# Breakdown bound on a gate-depleted boron delta layer: a wrong attempt and its repair

**The claim, which is wrong.** "To lower the field needed to deplete a boron sheet in diamond, thin the cap and keep the sheet charge." Under the premises below, thinning lowers the potential drop at depletion and leaves the field unchanged.

**On the geometry.** A planar metal gate lies at $x=0$, and $x$ increases into the diamond. An undoped cap of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills $0<x<d$. The delta layer is a sheet of $N$ acceptors per unit area at $x=d$. The problem is static and one-dimensional, with no drain bias, no leakage and no charge other than that on the gate and in the sheet. The gate is *one-sided*, meaning that the field vanishes below the sheet.

**On the signs.** The elementary charge is $q>0$, and $F$ is the $x$-component of the field in the cap. The drop $\Delta V=\phi(0)-\phi(d)$ is the difference in electrostatic potential across the cap, including any built-in part.

**On the word "depleted".** Let $p$ count the holes per unit area left in the sheet, whether mobile or bound to acceptors. The sheet then carries the charge $-q(N-p)$ per unit area. Full depletion means $p=0$, so $N$ is the whole acceptor density, whatever fraction is ionised in the open channel.

**On the numbers.** The sheet has $N=$ 5 × 10¹² cm⁻², and the cap is thinned from $d_0=$ 50 nm to $d_1=$ 20 nm. We assume $\varepsilon_r=$ 6 and a critical field $F_c=$ 10 MV/cm that does not depend on thickness. All numerical results belong to this model.

## The wrong attempt

**First line.** Depleting the sheet through the original cap takes the drop

$$\Delta V_0=\frac{qNd_0}{\varepsilon}. \tag{W1}$$

This is 7.54 V, and the field is $F_0=\Delta V_0/d_0=$ 1.51 MV/cm.

**Second line.** Through the thinned cap the same sheet takes

$$\Delta V_1=\frac{qNd_1}{\varepsilon}, \tag{W2}$$

which is 3.02 V.

**Third line.** "The field is proportional to the drop, so it falls in the same ratio":

$$F_{\mathrm w}=F_0\,\frac{\Delta V_1}{\Delta V_0}=\frac{qN}{\varepsilon}\,\frac{d_1}{d_0}\qquad\text{(wrong)}. \tag{W3}$$

**The wrong answer.** The field appears to have fallen to 0.603 MV/cm. Requiring $F_{\mathrm w}<F_c$ gives

$$N<\frac{\varepsilon F_c}{q}\,\frac{d_0}{d_1}\qquad\text{(wrong)}, \tag{W4}$$

a limit of 8.29 × 10¹³ cm⁻². According to (W4), any sheet could be depleted safely under a thin enough cap.

## The symptom

**The charges do not balance.** A field $F_{\mathrm w}$ at the metal surface means a gate charge $\varepsilon F_{\mathrm w}=qNd_1/d_0$ per unit area. The depleted sheet carries $-qN$. With no field inside the metal and none below the sheet, Gauss's law requires the two to cancel, yet their sum is

$$\varepsilon F_{\mathrm w}-qN=-qN\left(1-\frac{d_1}{d_0}\right).$$

In the example, 3.0 × 10¹² ionised acceptors per cm² have no countercharge. A cap field of $F_{\mathrm w}$ would in fact leave that many holes in the sheet.

**The answer remembers a cap that is gone.** The length $d_0$ is no dimension of the thinned device. Two identical structures, one thinned to $d_1$ and one made with $d_1$ from the start, receive different fields from (W3), although they pose the same electrostatic problem.

## The faulty line

**It is (W3).** A uniform field is $\Delta V/d$, so it is proportional to the drop *at fixed thickness*. Between (W1) and (W2) the thickness changed. The true field $F_1$ in the thinned cap obeys

$$\frac{F_1}{F_0}=\frac{\Delta V_1}{\Delta V_0}\,\frac{d_0}{d_1}=1.$$

Line (W3) omits the factor $d_0/d_1$, which amounts to dividing the new drop by the old thickness. Integrating $F_{\mathrm w}$ across the thinned cap accordingly returns 1.21 V, against the 3.02 V of (W2).

**How it reaches the bound.** Inequality (W4) can be rewritten as $\Delta V_1<F_cd_0$. It credits the thin cap with the allowed drop of the thick one.

## The mended derivation

**Begin with the charge.** The cap is uncharged, so $dF/dx=0$ within it. A Gaussian pillbox around the sheet has the field $F$ on its upper face and zero on its lower face. Hence $\varepsilon(0-F)=-q(N-p)$, or

$$F=\frac{q(N-p)}{\varepsilon}. \tag{1}$$

For $p<N$ the field points from the gate to the sheet, and the gate is positively charged. The thickness has not entered.

**Then integrate.** Since $F=-d\phi/dx$, the drop is $\Delta V=Fd$. At full depletion,

$$F_{\mathrm{dep}}=\frac{qN}{\varepsilon},\qquad \Delta V_{\mathrm{dep}}=\frac{qNd}{\varepsilon}. \tag{2}$$

This confirms (W1) and (W2).

**Then impose the limit.** As the gate takes the sheet from $p=N$ to $p=0$, the field (1) rises monotonically from zero to $F_{\mathrm{dep}}$. It stays below $F_c$ throughout if and only if

$$\boxed{N<N_{\max}=\frac{\varepsilon F_c}{q}} \tag{3}$$

which is independent of $d$. The required drop $qNd/\varepsilon$ and the allowed drop $F_cd$ shrink together, and $d$ cancels from their comparison.

**What thinning does change.** Equation (1) and $\Delta V=Fd$ give the cap capacitance per unit area, $C=-q\,dp/d(\Delta V)=\varepsilon/d$. A thinner cap removes more holes per volt of drop but withstands proportionally fewer volts. The charge removed on reaching the critical field is $C\,F_cd=\varepsilon F_c$ at every thickness.

**Spreading the sheet does not lower the peak.** Distribute the same acceptors uniformly over $d<x<d+t$. At full depletion, Gauss's law gives $dF/dx=-qN/(\varepsilon t)$ inside the layer, with $F(d+t)=0$. Therefore

$$F(x)=\frac{qN}{\varepsilon}\,\frac{d+t-x}{t}.$$

The field at the top of the layer, and throughout the cap, is still $qN/\varepsilon$. The drop from the gate to the bottom of the layer becomes $qN(d+t/2)/\varepsilon$, and (3) is unchanged.

**Where "one-sided" was used.** It set the field on the lower face of the pillbox to zero. Replace that premise by a second gate, at the potential of the first, a distance $b$ below the thin sheet in the same undoped material. At full depletion the field magnitudes satisfy $F_{\mathrm{top}}+F_{\mathrm{bot}}=qN/\varepsilon$ and $F_{\mathrm{top}}d=F_{\mathrm{bot}}b$, so

$$F_{\mathrm{top}}=\frac{qN}{\varepsilon}\,\frac{b}{b+d},\qquad F_{\mathrm{bot}}=\frac{qN}{\varepsilon}\,\frac{d}{b+d}.$$

Equal spacings share the flux equally and raise the bound to $2N_{\max}$. Thinning the cap at fixed $b$ now *increases* the field in it.

## The size of the error

**For the sheet of 5 × 10¹² cm⁻².** Equations (2) and (3) compare with the attempt as follows.

| Quantity | 50 nm cap | 20 nm cap, correct | 20 nm cap, wrong attempt |
|---|---|---|---|
| Drop at depletion (V) | 7.54 | 3.02 | 3.02 |
| Allowed drop (V) | 50 | 20 | 50 |
| Field at depletion (MV/cm) | 1.51 | 1.51 | 0.603 |
| Ratio of $F_c$ to that field | 6.63 | 6.63 | 16.6 |
| Bound on $N$ (cm⁻²) | 3.32 × 10¹³ | 3.32 × 10¹³ | 8.29 × 10¹³ |

The attempt puts the field 60% too low. It overstates both the safety margin and the admissible sheet density by the factor $d_0/d_1=$ 2.5. This sheet satisfies (3) under either cap, so the verdict "below the critical field" survives, but the claimed gain in margin does not exist.

**Where the verdict itself goes wrong.** Every sheet with $N_{\max}\le N<N_{\max}d_0/d_1$ passes (W4) and fails (3). For a sheet of 5 × 10¹³ cm⁻² under the thinned cap, the attempt predicts 6.03 MV/cm, below $F_c$, whereas depletion requires 15.1 MV/cm. By (1), the cap reaches $F_c$ while $p=N-N_{\max}=$ 1.68 × 10¹³ holes per cm² remain. That is 34% of the holes in the neutral sheet, under either cap.

The true depletion field (2) stays flat as the cap is thinned, while the attempt (W3) slopes toward zero and agrees with it only at $d_1=d_0$. Both are plotted against $d_1$ for the sheets of 5 × 10¹² and 5 × 10¹³ cm⁻², with $d_0=$ 50 nm and $\varepsilon_r=$ 6 held fixed. For the denser sheet the wrong line drops below $F_c$ once the cap is thinner than 33.2 nm, although the field actually required lies above $F_c$ at every thickness.

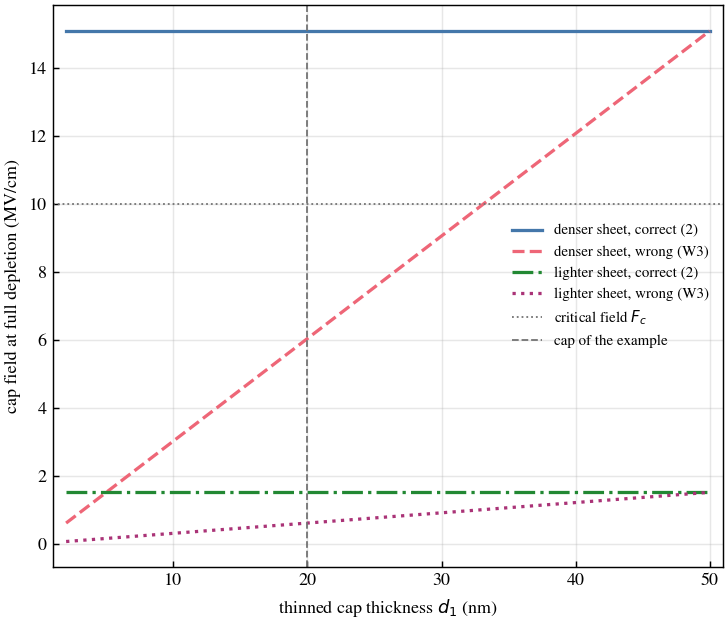

